\section*{Variances of the three spaces in self-aligned quadruple patterning}

\subsection*{Statement}

A grating of mandrels has the fixed pitch $P$ and the line width $m$. Spacers of width $s_1$ are formed on both sidewalls of each mandrel, and the mandrels are removed. The lines of width $s_1$ then serve as second mandrels: they receive spacers of width $s_2$ on both sidewalls and are removed in turn. The remaining lines, of width $s_2$, define the final pattern. One period $P$ holds four such lines and four spaces. The spaces are of three kinds:
\begin{equation}
S=s_1,\qquad C=m-2s_2,\qquad G=P-m-2s_1-2s_2 .
\label{eq:spaces}
\end{equation}
The spacer space $S$ occurs twice per period and lies where a first spacer stood. The core space $C$ lies inside the footprint of a mandrel, and the gap space $G$ lies between neighbouring mandrels.

The errors of $m$, $s_1$ and $s_2$ are global: in one realisation of the pattern, each of the three widths has one value throughout the grating. Variances refer to the ensemble of realisations. Let $V_m$, $V_1$ and $V_2$ be the finite variances of $m$, $s_1$ and $s_2$. If the three widths are independent, then
\begin{equation}
\begin{aligned}
\operatorname{Var}S&=V_1,\\
\operatorname{Var}C&=V_m+4V_2,\\
\operatorname{Var}G&=V_m+4V_1+4V_2 .
\end{aligned}
\label{eq:result}
\end{equation}
The difference between core and gap, $D=C-G$, has the variance
\begin{equation}
\operatorname{Var}D=4\,(V_m+V_1),
\label{eq:diff}
\end{equation}
to which $s_2$ contributes nothing.

\subsection*{Values for fins at 30 nm pitch}

Let the fins have the mean pitch $p=P/4=$ 30~nm, so that the mandrel pitch is 120~nm. The standard deviations are 0.5~nm for the mandrel width, 0.2~nm for the first spacer and 0.2~nm for the second. The fin width is an assumed model parameter, $w=$ 10~nm, and the target of $s_2$ is $w$.

Equal spaces require each space to be $p-w$. The condition $S=p-w$ gives $s_1=p-w$, and $C=p-w$ gives $m=p+w$. The gap is then
\begin{equation}
G=4p-(p+w)-2(p-w)-2w=p-w,
\end{equation}
so all three conditions agree. The targets are $m=$ 40~nm and $s_1=$ 20~nm. The assumed fin width enters these targets but not the variances, which contain $V_m$, $V_1$ and $V_2$ alone.

\begin{center}
\begin{tabular}{llll}
Quantity & Variance & Value (nm$^2$) & Standard deviation (nm)\\
\hline
$S$ & $V_1$ & 0.0400 & 0.200\\
$C$ & $V_m+4V_2$ & 0.410 & 0.640\\
$G$ & $V_m+4V_1+4V_2$ & 0.570 & 0.755\\
$D=C-G$ & $4(V_m+V_1)$ & 1.16 & 1.08
\end{tabular}
\end{center}

The mandrel supplies the fraction $V_m/(V_m+V_1)$ of $\operatorname{Var}D$, which is 86.2 percent here. The sum $\operatorname{Var}C+\operatorname{Var}G$ is 0.980~nm$^2$ and differs from $\operatorname{Var}D$, because $C$ and $G$ share the errors of $m$ and $s_2$ and are therefore correlated. The first derivation gives their covariance.

The standard deviation of the difference $D$ is compared with those of the spaces $C$ and $G$ as the standard deviation of $s_2$ varies, while those of $m$ and $s_1$ are held at 0.5~nm and 0.2~nm. The curves for $C$ and $G$ rise, whereas that for $D$ stays at 1.08~nm. The gap curve crosses it at 0.433~nm, and below this value $D$ varies more than either space.

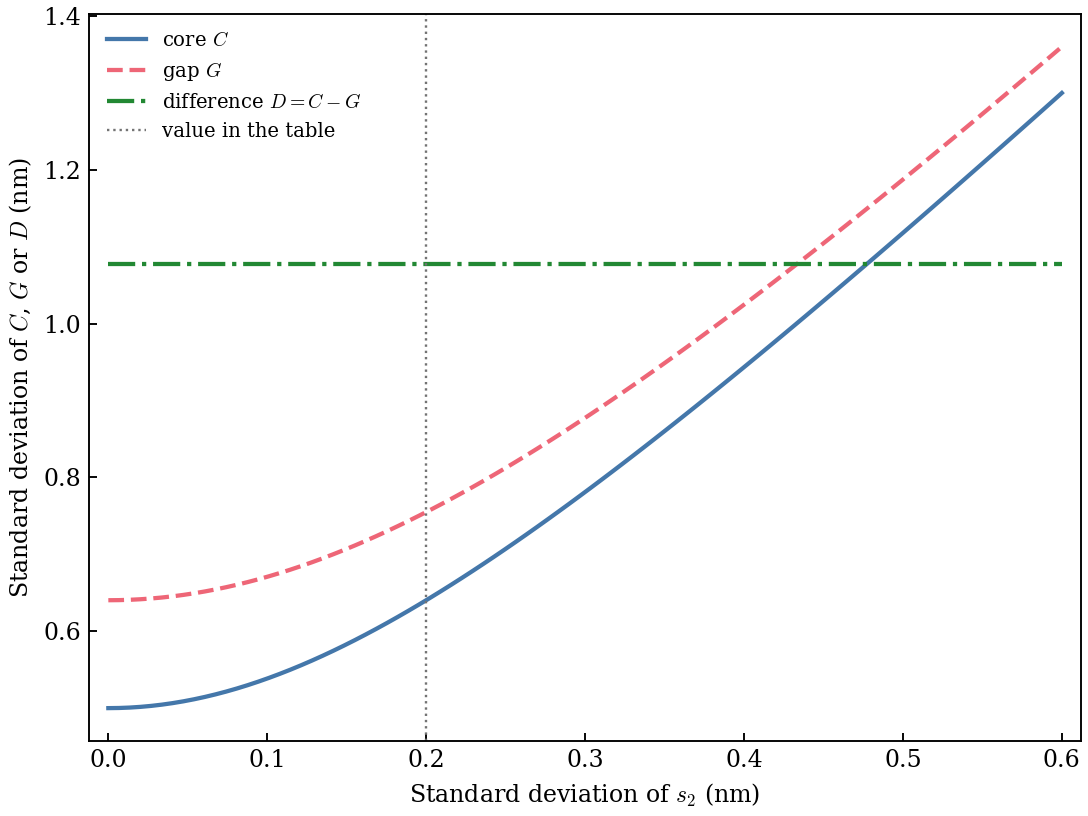

\subsection*{First derivation: edge positions and the covariance matrix}

\paragraph{Geometry.} Put the origin of the coordinate $x$ at the centre of one mandrel. The next mandrel is centred at $x=P$. The right sidewall of the first mandrel is at $x=m/2$, so its right-hand first spacer occupies
\begin{equation}
\frac m2\le x\le \frac m2+s_1 .
\end{equation}
After removal of the mandrel, this line has two free sidewalls. The second spacers on them occupy
\begin{equation}
\frac m2-s_2\le x\le\frac m2
\qquad\text{and}\qquad
\frac m2+s_1\le x\le\frac m2+s_1+s_2 .
\label{eq:lines}
\end{equation}
These are two of the final lines. Removal of the first spacer opens the space between them, whose width is
\begin{equation}
S=\left(\frac m2+s_1\right)-\frac m2=s_1 .
\end{equation}

The pattern is symmetric under reflection at $x=0$. The core space therefore extends from $-(m/2-s_2)$ to $m/2-s_2$, and
\begin{equation}
C=2\left(\frac m2-s_2\right)=m-2s_2 .
\end{equation}

The pattern is also symmetric under reflection at $x=P/2$. The outer line in \eqref{eq:lines} ends at $m/2+s_1+s_2$, and its mirror image begins at $P-(m/2+s_1+s_2)$. The gap space between them is
\begin{equation}
G=P-2\left(\frac m2+s_1+s_2\right)=P-m-2s_1-2s_2 .
\end{equation}
This proves \eqref{eq:spaces}.

\paragraph{Propagation.} Let $\delta$ denote the deviation of a quantity from its mean. Since $P$ is fixed and the spaces are linear in the widths,
\begin{equation}
\begin{pmatrix}\delta S\\ \delta C\\ \delta G\end{pmatrix}
=J\begin{pmatrix}\delta m\\ \delta s_1\\ \delta s_2\end{pmatrix},
\qquad
J=\begin{pmatrix}0&1&0\\ 1&0&-2\\ -1&-2&-2\end{pmatrix}.
\label{eq:jac}
\end{equation}
Independence makes the covariance matrix of the three widths diagonal, with the entries $V_m$, $V_1$ and $V_2$. Call this matrix $\Sigma$. The covariance matrix of the spaces is the mean of the column of space deviations multiplied by its transpose, which is
\begin{equation}
J\Sigma J^{\mathsf T}=
\begin{pmatrix}
V_1&0&-2V_1\\
0&V_m+4V_2&4V_2-V_m\\
-2V_1&4V_2-V_m&V_m+4V_1+4V_2
\end{pmatrix}.
\label{eq:cov}
\end{equation}
Its diagonal is \eqref{eq:result}.

The off-diagonal entry for core and gap has two parts. A wider mandrel widens the core and narrows the gap by the same amount, which gives $-V_m$. A thicker second spacer narrows both by twice its deviation, which gives $4V_2$. The covariance is negative if $V_m>4V_2$. For the fins above this condition holds, and the covariance has the magnitude 0.0900~nm$^2$.

\paragraph{Difference.} From \eqref{eq:cov},
\begin{equation}
\begin{aligned}
\operatorname{Var}D
&=\operatorname{Var}C+\operatorname{Var}G-2\operatorname{Cov}(C,G)\\
&=(V_m+4V_2)+(V_m+4V_1+4V_2)-2(4V_2-V_m)\\
&=4V_m+4V_1 .
\end{aligned}
\end{equation}
The terms in $V_2$ cancel, and \eqref{eq:diff} follows. This completes the first derivation.

\subsection*{Second derivation: openings followed step by step}

This route uses neither edge coordinates nor a covariance matrix. It follows the width of each opening through the process and adds the variance that each step contributes.

\paragraph{A rule for one step.} Let $H$ denote the widths fixed by the earlier steps. A new step has the width $s$, with mean $\bar s$ and variance $V$. It changes a quantity $Y$, determined by $H$, into
\begin{equation}
X=Y+ks ,
\end{equation}
where $k$ is a constant. Independence implies that the conditional mean of $s$ does not depend on the history:
\begin{equation}
\operatorname{E}[s\,|\,H]=\bar s .
\label{eq:condmean}
\end{equation}
The law of total variance, valid for finite variance, reads
\begin{equation}
\operatorname{Var}X=\operatorname{E}\bigl[\operatorname{Var}(X|H)\bigr]
+\operatorname{Var}\bigl(\operatorname{E}[X|H]\bigr).
\label{eq:total}
\end{equation}
Given $H$, the quantity $Y$ is a constant. Hence $\operatorname{Var}(X|H)=k^2\operatorname{Var}(s|H)$ and $\operatorname{E}[X|H]=Y+k\bar s$. Applied to $s$ itself, \eqref{eq:total} gives
\begin{equation}
V=\operatorname{E}\bigl[\operatorname{Var}(s|H)\bigr]+\operatorname{Var}(\bar s)
=\operatorname{E}\bigl[\operatorname{Var}(s|H)\bigr],
\end{equation}
because $\bar s$ is a constant. Insertion into \eqref{eq:total} yields the rule
\begin{equation}
\operatorname{Var}(Y+ks)=\operatorname{Var}Y+k^2V .
\label{eq:rule}
\end{equation}

\paragraph{Mandrel step.} Printing and etching the mandrel divide the period into the mandrel footprint $A_0$ and the opening $B_0$ beside it:
\begin{equation}
A_0=m,\qquad B_0=P-m .
\end{equation}
Since $P$ is fixed, both have the variance $V_m$. Their difference $A_0-B_0=2m-P$ has the variance $4V_m$.

\paragraph{First spacer step.} The opening $B_0$ is bounded by two mandrel sidewalls. A film of width $s_1$ on each sidewall takes $2s_1$ from it. The footprint is covered by the mandrel during this step and keeps its width when the mandrel is removed. Thus
\begin{equation}
A_1=m,\qquad B_1=B_0-2s_1 .
\end{equation}
Rule \eqref{eq:rule} with $k=-2$ gives
\begin{equation}
\operatorname{Var}A_1=V_m,\qquad \operatorname{Var}B_1=V_m+4V_1 .
\end{equation}
The difference becomes $A_1-B_1=(A_0-B_0)+2s_1$. With $k=2$ its variance rises to $4V_m+4V_1$.

\paragraph{Second spacer step.} Both openings are now bounded by sidewalls of first-spacer lines. Each loses $2s_2$:
\begin{equation}
C=A_1-2s_2,\qquad G=B_1-2s_2 .
\end{equation}
Rule \eqref{eq:rule} with $k=-2$ gives
\begin{equation}
\operatorname{Var}C=V_m+4V_2,\qquad
\operatorname{Var}G=V_m+4V_1+4V_2 .
\end{equation}
The two losses cancel in the difference, so that
\begin{equation}
D=C-G=A_1-B_1,\qquad \operatorname{Var}D=4V_m+4V_1 .
\end{equation}

\paragraph{Removal of the first spacers.} The second films grow outward from the sidewalls of each first-spacer line and leave its width unchanged. Its removal opens a space of width $s_1$, so $\operatorname{Var}S=V_1$. All parts of \eqref{eq:result} and \eqref{eq:diff} are thereby obtained a second time.

\subsection*{What each route assumes}

\paragraph{Premises of both routes.} The pitch $P$ is fixed, sidewalls are vertical, and each spacer has the same width on every sidewall of a realisation. Each removal or transfer preserves the edges that bound a space. The widths stay in the range $s_1>0$, $m>2s_2$ and $P>m+2s_1+2s_2$, so that all spaces remain open and \eqref{eq:spaces} holds in every realisation. The variances are finite. No normal distribution is required. A constant offset added to any of the three widths leaves the variances of the spaces unchanged.

The factor 4 before $V_2$ comes from the global character of the error. Suppose instead that the two second spacers facing the core had independent deviations, each with variance $V_2$ and each independent of $m$. The core would be $m-s_2'-s_2''$, with the variance $V_m+2V_2$.

\paragraph{First route.} The covariance matrix uses the three variances and the vanishing of the three pairwise covariances. Full independence is sufficient for this, but not necessary. The route also shows what a correlation would change. If the two spacer widths have the covariance $\kappa$, while both remain uncorrelated with $m$, then \eqref{eq:jac} gives
\begin{equation}
\operatorname{Var}G=V_m+4V_1+4V_2+8\kappa .
\end{equation}
The variances of $S$, $C$ and $D$ keep their form, since none of these quantities contains both spacer widths.

\paragraph{Second route.} The stepwise rule uses condition \eqref{eq:condmean} for each spacer step: the mean of a new spacer width must not depend on the widths already made. This condition implies zero covariance with every earlier quantity $Y$ of finite variance, because
\begin{equation}
\operatorname{Cov}(Y,s)=
\operatorname{E}\bigl[(Y-\operatorname{E}Y)\,
\operatorname{E}[s-\bar s\,|\,H]\bigr]=0 .
\end{equation}

Zero covariance with the earlier widths alone does not imply the condition, as a model case shows. Let $\delta m$ be uniformly distributed between $-g$ and $g$ and independent of $s_1$, and let the second spacer follow the mandrel through
\begin{equation}
\delta s_2=q\left[(\delta m)^2-\frac{g^2}{3}\right],\qquad q\ne0 .
\end{equation}
The mean of $\delta m\,\delta s_2$ is an integral of an odd function over a symmetric interval and vanishes. The widths are uncorrelated, yet $m$ determines $s_2$, and \eqref{eq:condmean} is violated. With $V_m=g^2/3$ and $V_2=4q^2g^4/45$, the first route still gives
\begin{equation}
\operatorname{Var}C=V_m+4V_2=\frac{g^2}{3}+\frac{16q^2g^4}{45}.
\end{equation}
The second route does not apply to this case. Its statistical premise is therefore stronger than that of the first route, and independence satisfies both.

\subsection*{Consequence for the distances between fins}

The distance between the centres of two neighbouring fins is the space between them plus one fin width $s_2$. Across the three kinds of space it is
\begin{equation}
d_S=s_1+s_2,\qquad d_C=m-s_2,\qquad d_G=P-m-2s_1-s_2 .
\end{equation}
For independent widths the variances are
\begin{equation}
\begin{aligned}
\operatorname{Var}d_S&=V_1+V_2,\\
\operatorname{Var}d_C&=V_m+V_2,\\
\operatorname{Var}d_G&=V_m+4V_1+V_2 .
\end{aligned}
\end{equation}
For the fins above, the standard deviations are 0.283~nm, 0.539~nm and 0.671~nm, in this order. The added fin width cancels in $d_C-d_G=C-G$. Equation \eqref{eq:diff} therefore also gives the variance of the difference between these two fin distances. Over a full period, $2d_S+d_C+d_G=P$, so the mean of the four distances is $P/4$ in every realisation, whatever the errors of the three widths.